Filter diagonalisation as harmonic inversion: a false Rydberg level

Filter diagonalisation extracts energy levels from a short time signal by solving a small generalised eigenvalue problem. The first solution given below is wrong. It accepts every eigenvalue, and so reports four levels of a hydrogen atom in a magnetic field from a signal that contains three.

1. The signal and the basis

Take hydrogen with a fixed nucleus and without spin, in a uniform field B_z = 4 T along z. The model is the Hamiltonian H restricted to the shell with principal quantum number ν = 20, magnetic quantum number m = 15 and even parity under z → −z. It has K = 3 states, with l = m, m + 2 and m + 4.

The Coulomb and linear Zeeman energies are constant in this space. The diamagnetic term is κS, where κ = e²B_z²a₀²/(8mₑ), a₀ is the Bohr radius and S is the matrix of (x² + y²)/a₀². With radial functions positive near the origin and Condon–Shortley phases, the hydrogenic integrals are

S_(l,l) = ν² [5ν² + 1 − 3l(l+1)] (l² + l − 1 + m²)/[(2l−1)(2l+3)],

S_(l,l+2) = −(5/2) ν² √{[ν² − (l+1)²][ν² − (l+2)²]} × √{[(l+1)² − m²][(l+2)² − m²]/[(2l+1)(2l+3)²(2l+5)]}.

Measured from their mean, the eigenvalues of κS are

E₁ = -53.678 μeV, E₂ = -3.138 μeV, E₃ = 56.816 μeV.

The initial state ψ has equal positive amplitudes on the three values of l. Its autocorrelation function, sampled at intervals τ = 10 ps, is

c_n = ⟨ψ|exp(−iHnτ/ħ)|ψ⟩ = Σ_k d_k u_k^n,  u_k = exp(−iE_kτ/ħ),  (1)

where d_k is the squared overlap of ψ with level k. Harmonic inversion is the recovery of the u_k and d_k from the samples, with K unknown. For |E| < πħ/τ the energy follows from E = −(ħ/τ) arg u.

The local Fourier basis consists of L vectors of length M, with L ≤ M:

F_(nj) = z_j^(−n),  z_j = exp(−iε_jτ/ħ),  ε_j = [j − (L+1)/2]Δ,  Δ = 2πħ/(Mτ).

Here n = 0, …, M − 1 and j = 1, …, L. The columns of F are orthogonal, each has norm √M, and together they cover the window |E| < W/2 of width W = LΔ. Define

U(p)_(jj′) = Σ_(n,n′) F_(nj) c_(n+n′+p) F_(n′j′),  C_j = Σ_n F_(nj) c_n.  (2)

The matrices U(p) are complex symmetric, and ᵀ will denote the transpose without complex conjugation. The pair U(0), U(1) uses the N = 2M samples c_0, …, c_(2M−1), and U(2) needs one more.

We take M = 10 and L = 4, so that Δ = 41.4 μeV and W = 165 μeV. All three levels lie in the window. As an assumed model of imperfect data, the two samples c_(M−1) and c_M are each too large by the real amount η = 0.0001. The errors found below belong to this model.

2. The wrong attempt

Step 1. Raising p by one advances the signal by one time step. Treat U(0) as an overlap matrix and U(1) as the matrix of the propagator, and solve

U(1)B = u U(0)B.  (3)

Step 2 (faulty). The four Fourier vectors are linearly independent, so they represent four independent states of the atom, and each of the four roots of det[U(1) − uU(0)] = 0 is a level.

Step 3. The stored samples give an invertible U(0), and the roots are these.

Root | E (μeV) | modulus of u
I | -53.678 | 1.000002
II | -3.140 | 1.000020
III | 5.569 | 0.999981
IV | 56.816 | 1.000000

Step 4. Every root lies in the window, and no modulus differs from 1 by more than 2.0 × 10⁻⁵, as if all four came from unitary evolution. The wrong conclusion is that the atom has four levels here, with II and III forming a doublet split by 8.71 μeV.

3. The symptom

An eigenvector of the one-step propagator with eigenvalue u has eigenvalue u² over two steps. Section 5 proves the corresponding relation U(2)B = u²U(0)B for each level of an error-free signal. A necessary condition on a root is therefore that the residual

r = |BᵀU(2)B / BᵀU(0)B − u²|  (4)

vanish as the error in the data goes to zero. The same section derives the weight

d = (BᵀC)² / BᵀU(0)B.  (5)

For the four roots these formulas give:

Root | residual r | modulus of d
I | 5.1 × 10⁻⁶ | 0.3962
II | 1.6 × 10⁻⁴ | 0.3248
III | 0.43 | 1.1 × 10⁻⁴
IV | 8.4 × 10⁻⁶ | 0.2789

The residual of root III is 2600 times the largest of the other three. Its small weight would not by itself exclude it, since a true level with a small overlap has a small weight too. Its failure over two time steps is the symptom.

The singular values of U(0) give a second sign:

σ₁ = 39.2, σ₂ = 30.0, σ₃ = 24.6, σ₄ = 0.00164.

To judge them, write δU(p) for the part of U(p) due to the error. Each wrong sample fills one antidiagonal of the array c_(n+n′+p), and that antidiagonal is a matrix of spectral norm η. Since F has norm √M,

‖δU(p)‖ ≤ 2Mη = 0.0020.  (6)

By Weyl's inequality, no singular value moves by more than this bound. The first three exceed it and prove that the error-free U(0) has rank at least three. The fourth lies below it and is compatible with zero.

4. The faulty line

Step 2 confuses independence of the Fourier vectors with independence of the states that they filter out of ψ. Inserting the error-free signal (1) in (2) separates the sums over n and n′:

U(p) = G D Λ^p Gᵀ,  G_(jk) = Σ_n (u_k/z_j)^n,  (7)

with D = diag(d_k) and Λ = diag(u_k). The matrix G has L rows and K columns, so U(p) has rank at most K, however many Fourier vectors are used.

For L = 4 and K = 3 there is a nonzero vector v with Gᵀv = 0. Every error-free U(p) annihilates it. Hence v satisfies (3) for any u, and the determinant in Step 2 vanishes identically. The fourth root is fixed by the error in the samples.

To find that root, define

w_p = vᵀ δU(p) v,

which is proportional to η. Use as a basis v and three vectors B_k with BₖᵀU(p)B_k′ = u_k^p δ_(kk′) for the error-free signal; they are constructed in Section 5. In this basis U(1) − uU(0) has a 3 × 3 block diag(u_k − u) + O(η), a last diagonal element w₁ − uw₀, and couplings of order η between the two. The couplings enter the determinant in pairs, so

det[U(1) − uU(0)] ∝ (w₁ − uw₀) Π_k (u_k − u) + O(η²).

Provided w₀ ≠ 0 and w₁/w₀ differs from every u_k, three roots are u_k + O(η). The fourth, the spurious root, has

u_s = w₁/w₀ + O(η),  B_s = v + O(η).  (8)

The error-free part of B_sᵀU(p)B_s is of order η², because Gᵀv = 0. Thus B_sᵀU(p)B_s = w_p + O(η²), and

r_s = |w₂/w₀ − (w₁/w₀)²| + O(η).  (9)

The factor η cancels from both ratios. Reducing the error therefore removes neither the false level nor its residual. The limits η → 0 of (8) and (9) give an energy of 5.57 μeV and a residual of 0.43, in agreement with root III.

The weight (5) of this root is of order η²/η = η. For a true root, the eigenvector is B_k plus a multiple of v plus O(η). Then BᵀU(p)B = u_k^p + O(η), and its residual is of order η.

The modulus in Step 4 could not expose the false root. Put b = Fv and a_s = Σ_n b_n b_(s−n), with b_n = 0 outside 0, …, M − 1. The two wrong samples give

w_p = η [a_(M−1−p) + a_(M−p)].

Each G_(jk) is a real number times exp[i(M−1)(ε_j − E_k)τ/(2ħ)], so the phase of v can be chosen to make b_(M−1−n) = b_n*. It follows that a_(2M−2−s) = a_s* and w₁ = w₀*. For this error, the ratio w₁/w₀ lies on the unit circle.

5. The mended derivation

Suppose first that the signal is free of error and consists of K distinct levels, all inside the window, with nonzero weights.

Rank. All z_j^M have a common value ζ, and the geometric sum in (7) is

G_(jk) = (1 − u_k^M/ζ) z_j/(z_j − u_k).

Apart from nonzero factors on its rows and columns, G is the Cauchy matrix 1/(z_j − u_k), whose square submatrices are nonsingular for distinct z_j and distinct u_k. If a level coincides with a grid point, its column is M times a unit vector, and deleting that row and column leaves the same form. Hence G has rank K whenever L ≥ K.

Eigenvalues. For L ≥ K there are then vectors B_k with GᵀB_k = e_k/√d_k, where e_k is the kth unit vector. Equation (7) gives

U(p)B_k = √d_k u_k^p G e_k = u_k^p U(0)B_k,

BₖᵀU(p)B_k′ = u_k^p δ_(kk′).

The case p = 1 is (3), and the case p = 2 makes the residual (4) vanish.

Conversely, (3) reads GD(Λ − u)GᵀB = 0. The columns of G are independent and D is invertible, so (Λ − u)GᵀB = 0. Either u is one of the u_k, or GᵀB = 0 and B lies in the null space of U(0). Step 2 omitted the second alternative.

Weights. From (1) and (2), C_j = Σ_k G_(jk) d_k. Therefore BₖᵀC = √d_k, while BₖᵀU(0)B_k = 1. This proves (5), which is independent of the normalisation of B.

Signal length. Recovering all K levels requires L ≥ K, since a smaller problem has fewer than K roots, and the argument above shows that L ≥ K suffices. Now L = W/Δ = WNτ/(4πħ). In terms of the mean level density in the window, ρ = K/W, the condition is

Nτ ≥ 4πħρ.  (10)

The smallest spacing does not appear in (10). It enters the conditioning: for L = K, det U(0) = (det G)² Π_k d_k, and the Cauchy determinant contains the factor u_k − u_k′ for each pair of levels. As two levels merge, det U(0) vanishes as the square of their spacing. Condition (10) thus applies to error-free data, and a sufficiently close pair brings a singular value below any fixed error bound.

Removing the null space. Restore the error, and suppose that the Kth singular value of the error-free U(0) exceeds twice the bound (6). By Weyl's inequality, K singular values of the perturbed matrix then lie above the bound and the others do not. Collect the right singular vectors of those K values as the columns of Q, and replace Step 2 by

QᵀU(1)Q y = u QᵀU(0)Q y,  B = Qy.  (11)

At η = 0 the columns of Q span the orthogonal complement of the null space of Gᵀ. The K × K matrix GᵀQ is then invertible, and (11) has the K roots u_k and no others. Because these roots are distinct and the retained singular values are separated from the discarded ones, the error shifts the roots and weights by O(η). Each root is finally checked with (4) and given its weight by (5).

6. The size of the error

In the hydrogen model Nτ = 200 ps and 4πħρ = 150 ps, so (10) is satisfied. Three singular values exceed the bound (6), and (11) gives:

k | model E (μeV) | recovered E (μeV) | model d | recovered modulus of d | residual r
1 | -53.6784 | -53.6784 | 0.39617 | 0.39617 | 3.5 × 10⁻⁶
2 | -3.1376 | -3.1377 | 0.32490 | 0.32488 | 6.0 × 10⁻⁶
3 | 56.8160 | 56.8160 | 0.27894 | 0.27895 | 6.3 × 10⁻⁶

The largest error in a recovered energy is 1.5 × 10⁻⁴ μeV.

The wrong attempt places the three true levels to within 0.0028 μeV, but adds a level at 5.57 μeV that the Hamiltonian does not have. It gives a density of 24.2 levels per meV in place of 18.1, too high by one third. That false density is L/W = Nτ/(4πħ), the density of the Fourier grid.

An extra dip at 5.57 μeV, just above E₂, marks the false level in the curve of the wrong attempt. That curve is |det[U(1) − uU(0)]/det U(0)| along the unit circle u = exp(−iEτ/ħ), for M = 10, L = 4 and η = 0.0001, and the other curve is the same quantity with QᵀU(p)Q in place of U(p). Both dip at the three levels of the model, but the extra dip is gone once the null space is removed.

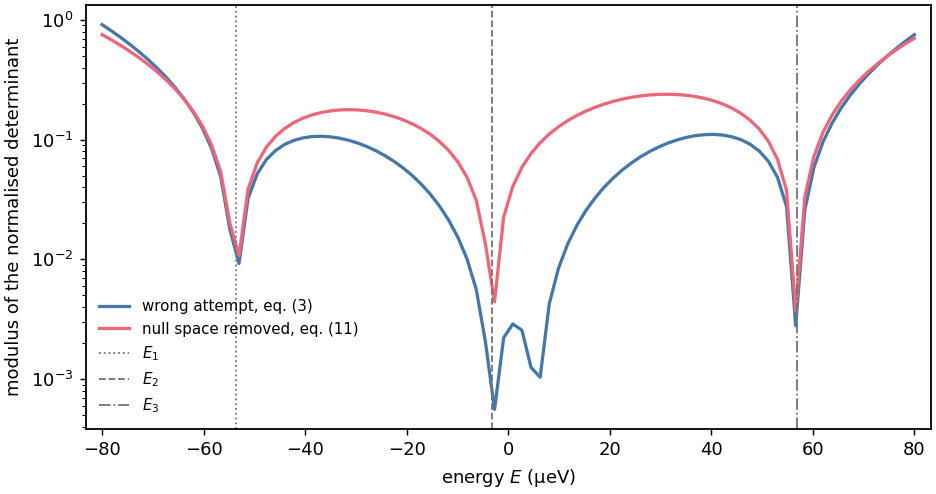

The false doublet also reduces the smallest spacing from 50.5 μeV to 8.71 μeV, a factor of 5.8. It implies a beat of period 475 ps, whereas the longest beat period between two levels of the model is 81.8 ps.